# Elastic energy error of a fixed-volume defect supercell

## What I am comparing

I take a periodic cubic supercell of silicon with $N$ lattice sites. The perfect crystal at zero pressure has volume $\Omega$ and energy $e_0$ per atom, so the perfect cell has volume $V_0=N\Omega$. Then I remove $n$ atoms to make a neutral vacancy cluster. The count $N$ refers to sites, so the defective cell holds $N-n$ atoms.

The defect can be relaxed under two conditions:

- **Fixed volume.** The cell vectors stay those of the perfect crystal, and the atoms alone relax. The energy is $E(V_0)$.
- **Zero pressure.** The cell vectors relax as well, until the mean stress of the cell vanishes. The volume becomes $V_D$ and the energy $E(V_D)$.

The removed atoms go to a reservoir of perfect crystal at zero pressure. The two formation energies are therefore

$$E_f^{V}=E(V_0)-(N-n)e_0,\qquad E_f^{0}=E(V_D)-(N-n)e_0 .$$

The reservoir term is the same in both, so it cancels in the difference:

$$\Delta E\equiv E_f^{V}-E_f^{0}=E(V_0)-E(V_D).$$

I define the relaxation volume at a fixed number of sites, $V_r=V_D-V_0$. It is negative when the cell shrinks. The formation volume also counts the atoms put back into the reservoir, $V_f=V_r+n\Omega$. Since $\Delta E$ compares the cell at $V_0$ with the cell at $V_D$, the volume that enters is $V_r$.

## Premises

1. The energy is the static energy at zero temperature. At each imposed homogeneous strain $\varepsilon$ of the cell vectors, the atoms are relaxed, and they stay on one smooth branch of minima.
2. For large $N$ the energy separates into a bulk part, a defect part and an image part:

$$E(\varepsilon)=Ne_0+V_0W(\varepsilon)+G(\varepsilon)+\frac{H(\varepsilon)}{V_0}+O(V_0^{-2}).$$

The smooth functions $W$, $G$ and $H$ do not depend on $N$, and the remainder may be differentiated with respect to strain without changing its order.

3. The crystal is cubic and elastically stable: $B>0$, $C_{11}>C_{12}$ and $C_{44}>0$.
4. The defect is isotropic in the sense defined below.

The strain is measured from the perfect crystal at zero pressure. There the stress vanishes, so $W$ starts at second order:

$$W(\varepsilon)=\tfrac12 C_{ijkl}\varepsilon_{ij}\varepsilon_{kl}+O(\varepsilon^3).$$

Repeated indices are summed. The defect part has a linear term, whose coefficient defines the elastic dipole $P_{ij}$:

$$G(\varepsilon)=G(0)-P_{ij}\varepsilon_{ij}+O(\varepsilon^2).$$

With this sign, a positive $P_{ii}$ drives expansion. An isotropic defect has $P_{ij}=p\,\delta_{ij}$.

## Step 1: the scale of the strain

The linear term is of order $\varepsilon$, while the quadratic bulk term is of order $V_0\varepsilon^2$. They balance when $\varepsilon$ is of order $1/V_0$. I therefore write $\varepsilon=\eta/V_0$ and keep $\eta$, which has the dimension of a volume, finite as the cell grows.

Each contribution now has a definite order:

- The quadratic part of $V_0W$ gives $\tfrac12C_{ijkl}\eta_{ij}\eta_{kl}/V_0$.
- The linear part of $G$ gives $-P_{ij}\eta_{ij}/V_0$.
- The cubic part of $V_0W$, the quadratic part of $G$ and the linear part of $H/V_0$ are all of order $V_0^{-2}$.

Hence

$$E(\varepsilon)-E(0)=\frac1{V_0}\left[\tfrac12C_{ijkl}\eta_{ij}\eta_{kl}-P_{ij}\eta_{ij}\right]+O(V_0^{-2}).$$

This justifies the harmonic form. The bracket contains the stiffness of the perfect crystal, because the change of stiffness caused by the defect enters one order later. The bracket is a positive definite quadratic form plus a linear term, so it has one minimum, and for large $V_0$ the full energy has a minimum close to it.

## Step 2: an isotropic defect changes the volume

For a cubic crystal I separate dilation from shear. Let $t=\eta_{11}+\eta_{22}+\eta_{33}$ and $B=(C_{11}+2C_{12})/3$. Then

$$\begin{aligned}
\tfrac12C_{ijkl}\eta_{ij}\eta_{kl}={}&\tfrac12Bt^2+\tfrac16(C_{11}-C_{12})\left[(\eta_{11}-\eta_{22})^2+(\eta_{22}-\eta_{33})^2+(\eta_{33}-\eta_{11})^2\right]\\
&+2C_{44}\left(\eta_{12}^2+\eta_{23}^2+\eta_{13}^2\right).
\end{aligned}$$

To check the diagonal part, I compare coefficients. The coefficient of $\eta_{11}^2$ on the right is $(C_{11}+2C_{12})/6+(C_{11}-C_{12})/3=C_{11}/2$. That of $\eta_{11}\eta_{22}$ is $(C_{11}+2C_{12})/3-(C_{11}-C_{12})/3=C_{12}$. Both agree with the cubic strain energy.

For the isotropic defect the linear term is $-pt$, which contains no shear. By premise 3 the shear terms cannot be negative, so they vanish at the minimum. What remains is

$$\tfrac12Bt^2-pt .$$

Its derivative $Bt-p$ vanishes at $t=p/B$, where its value is $-p^2/(2B)$.

The volume of the strained cell is $V_0\det(1+\varepsilon)=V_0(1+\varepsilon_{ii})+O(V_0\varepsilon^2)$. With $\varepsilon=\eta/V_0$ the volume change is $t+O(V_0^{-1})$. Therefore

$$V_r=v+O(V_0^{-1}),\qquad v\equiv\frac pB .$$

The quantity $v$ is the limit of the relaxation volume for a large cell. It does not depend on $N$.

## Step 3: the energy difference

The fixed-volume cell has $\eta=0$, where the bracket is zero. The zero-pressure cell sits at the minimum, where the bracket is $-p^2/(2B)$. Subtracting gives

$$\Delta E=\frac{p^2}{2BV_0}+O(V_0^{-2})=\frac{Bv^2}{2V_0}+O(V_0^{-2}).$$

Replacing $v$ by the relaxation volume of the finite cell changes $\Delta E$ at order $V_0^{-2}$, so at leading order

$$\boxed{\;E_f^{V}-E_f^{0}=\frac{B\,V_r^2}{2V_0}=\frac{B\,V_r^2}{2N\Omega}\;}$$

The leading difference is positive for a nonzero $V_r$ of either sign. It falls as $1/N$, because $B$, $\Omega$ and $v$ are independent of $N$.

## A check through the pressure

I can obtain the same energy as mechanical work. Near $V_0$ the pressure of the defective cell is, at leading order,

$$\mathcal P(V)=-\frac{dE}{dV}=\frac{B(V_0+V_r-V)}{V_0}.$$

It vanishes at $V_D$. The energy released on the way from $V_0$ to $V_D$ is

$$\int_{V_0}^{V_0+V_r}\mathcal P(V)\,dV=\frac{BV_r^2}{2V_0}.$$

At the fixed volume the residual pressure is $\mathcal P_0=BV_r/V_0$, so

$$V_r=\frac{V_0\mathcal P_0}{B},\qquad \Delta E=\frac{V_0\mathcal P_0^2}{2B}=\tfrac12\mathcal P_0V_r .$$

One fixed-volume calculation that returns the residual pressure thus determines the leading difference, once $B$ is known. The factor $\tfrac12$ appears because the pressure falls linearly to zero during the relaxation.

## What the difference says about the isolated defect

The premises also give each formation energy separately. Let $E_\infty=G(0)+ne_0$. Then

$$E_f^{V}=E_\infty+\frac{H(0)}{V_0}+O(V_0^{-2}),\qquad
E_f^{0}=E_\infty+\frac{H(0)-Bv^2/2}{V_0}+O(V_0^{-2}).$$

Both tend to the same limit. The boxed result is the energy error caused by holding the volume, measured against the zero-pressure cell of the same size. It is not the whole distance from $E_\infty$, because the image term $H(0)/V_0$ has the same order.

At order $1/V_0$, and for $v\neq0$, the zero-pressure value lies closer to the limit if $|H(0)-Bv^2/2|<|H(0)|$. This is equivalent to $H(0)>Bv^2/4$. The elastic difference alone does not decide which condition converges faster.

## Step 4: the next order in the cell size

To see how the $1/N$ law is corrected, I keep the cell cubic in shape and use $y=V-V_0$ as the variable. With $x=y/V_0$ I expand

$$W=\tfrac12Bx^2-\tfrac16(1+B')Bx^3+\dots,\quad
G=G(0)-Bvx+\tfrac12qx^2+\dots,\quad
H=H(0)+h_1x+\dots$$

Here $B'$ is the pressure derivative of the bulk modulus at zero pressure. The cubic coefficient follows from $\mathcal P=-W'(x)$ and $B(x)=(1+x)W''(x)$. If $W'''(0)=cB$, then $dB/dx=(1+c)B$ and $d\mathcal P/dx=-B$ at $x=0$. Hence $B'=-(1+c)$, or $c=-(1+B')$. The coefficient $q$ measures the change of stiffness due to the defect.

Inserting the expansions gives

$$E-E(V_0)=\frac1{V_0}\left[\tfrac12By^2-Bvy\right]+\frac1{V_0^2}\left[-\tfrac16(1+B')By^3+\tfrac12qy^2+h_1y\right]+O(V_0^{-3}).$$

The first bracket is stationary at $y=v$. The second shifts the minimum by an amount of order $1/V_0$, and this shift changes the energy at order $V_0^{-3}$. To order $V_0^{-2}$ I can therefore evaluate both brackets at $y=v$:

$$\Delta E=\frac{Bv^2}{2V_0}+\frac1{V_0^2}\left[\tfrac16(1+B')Bv^3-\tfrac12qv^2-h_1v\right]+O(V_0^{-3}).$$

For $v\neq0$, division by the leading term gives

$$\frac{\Delta E}{Bv^2/(2V_0)}=1+\frac1{V_0}\left[\frac{(1+B')v}{3}-\frac qB-\frac{2h_1}{Bv}\right]+O(V_0^{-2}).$$

The relaxation volume of the finite cell follows from setting the derivative to zero, order by order:

$$V_r=v+\frac1{V_0}\left[\tfrac12(1+B')v^2-\frac{qv}{B}-\frac{h_1}{B}\right]+O(V_0^{-2}).$$

## Where isotropy enters

For a general dipole I put $p=P_{ii}/3$ and $P'_{ij}=P_{ij}-p\,\delta_{ij}$. If the cell changes its volume but keeps its cubic shape, then $\eta_{ij}=t\delta_{ij}/3$. The linear term is again $-pt$, and the boxed result holds without the isotropy premise.

If the shape relaxes too, the shear terms of Step 2 release further energy. Minimising each of them gives

$$\Delta E_{\rm full}=\frac{1}{V_0}\left[\frac{p^2}{2B}+\frac{P_{11}'^2+P_{22}'^2+P_{33}'^2}{2(C_{11}-C_{12})}+\frac{P_{12}^2+P_{23}^2+P_{13}^2}{2C_{44}}\right]+O(V_0^{-2}).$$

The added terms are not negative, and they vanish for an isotropic defect. The isotropic formula is thus a lower bound on the leading energy released by a full relaxation of the cell vectors.

## Numerical illustration: four vacancies in a 512-site cell

The cell contains $4\times4\times4$ conventional cubic cells of silicon, with 512 sites and 508 remaining atoms. I model the four-vacancy cluster as isotropic, which is an assumption. The compiled values by Oses (2018) are $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa, with no temperature stated. They give $B=$ 97.84 GPa.

I assume an atomic volume $\Omega=$ 20 Å³ and a relaxation volume $v=$ −50 Å³ for the whole cluster. The energies below are therefore results of this model. At leading order I set $V_r=v$ and find:

- cell volume $V_0=$ 10240 Å³;
- relative volume change $V_r/V_0=$ −0.488 %;
- residual pressure $\mathcal P_0=$ −0.478 GPa, where the negative sign means tension;
- energy difference $\Delta E=$ 74.5 meV.

The fixed-volume formation energy lies above the zero-pressure one by this last amount. The formation volume of the model is $V_f=$ 30 Å³. Inserting it in place of $V_r$ would give the incorrect value 26.8 meV.

For the next order I assume $B'=$ 4, $q/B=$ −200 Å³ and $h_1=0$. The relative correction is 1.14 %, which changes the difference to 75.4 meV. Direct minimisation of the model energy, with its cubic term, gives 75.4 meV.

With the same $v$, the leading formula gives for cubic cells of $8m^3$ sites:

| $m$ | Sites | $\Delta E$ (meV) |
|---:|---:|---:|
| 3 | 216 | 177 |
| 4 | 512 | 74.5 |
| 5 | 1000 | 38.2 |
| 7 | 2744 | 13.9 |
| 8 | 4096 | 9.32 |

If I require a leading difference below 10 meV, $m=7$ fails and $m=8$ suffices. In this model the smallest such cubic cell has 4096 sites.

How does the cell size needed to stay below 10 meV depend on the relaxation volume of the defect? The figure shows the leading $\Delta E$ against $N$, treated as continuous, for $v=$ −25, −50 and −100 Å³, with $B=$ 97.84 GPa and $\Omega=$ 20 Å³ held fixed. All three lines fall as $1/N$, and each doubling of $|v|$ moves the crossing with the limit to four times as many sites.

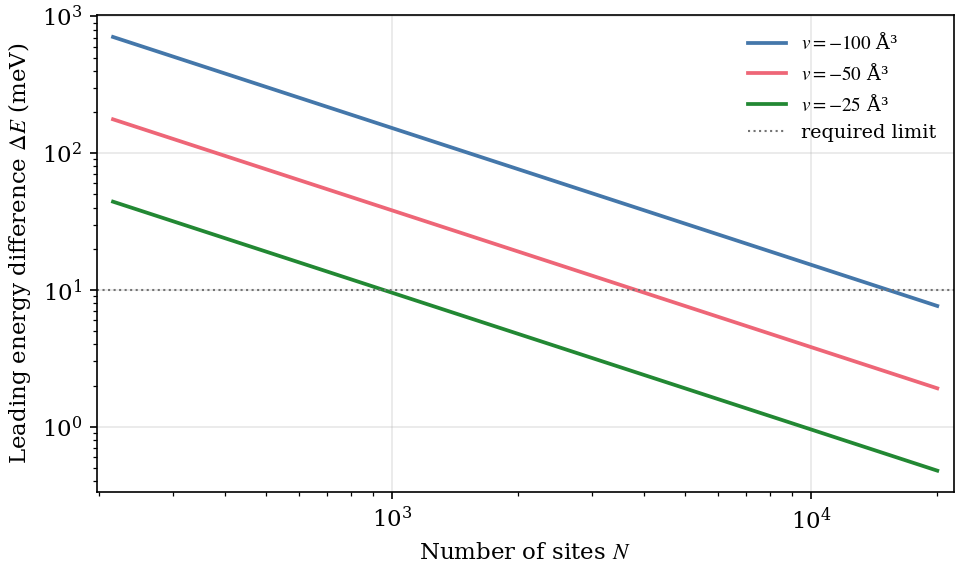

